# Free energy of intervalley transfer

In a dilute, classical electron gas with four ⟨111⟩ valleys, a $C_{44}$-type shear raises two valley edges and lowers two by $w k_BT$, with $w$ proportional to the strain. If a fraction $s$ of the raised valleys' electrons moves down, the free energy per electron, in units of $k_BT$, gains $-ws$ from the edges and pays an entropy cost, $s^2/2$ to second order. Equilibrium is the minimum over $s$ at fixed strain.

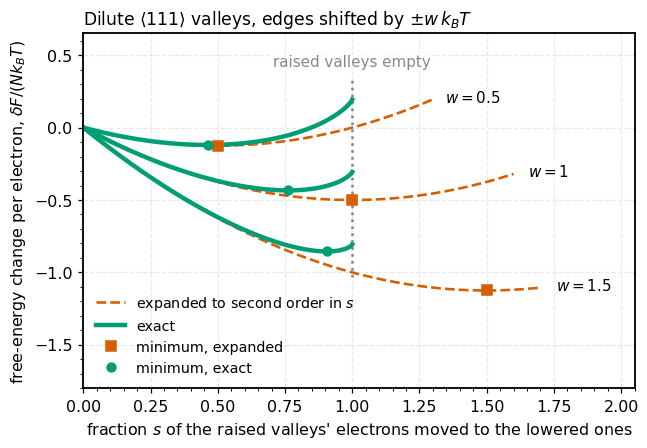

In the expansion, the minimum lies at $s=w$, where the cost cancels half the gain. The orange square for $w=1.5$ therefore demands more electrons than the raised valleys hold. The exact cost steepens without limit towards the dotted line, keeping every teal minimum to its left.

The elastic softening is read from one minimum to the next, as the downward curvature of their depth against $w$. Start from zero depth at $w=0$ and follow the markers in steps of 0.5. The drops between orange squares grow by equal amounts, which means a strain-independent softening. Those between teal circles grow by about 0.2, then by only about 0.1: the softening fades as the raised valleys run out of electrons.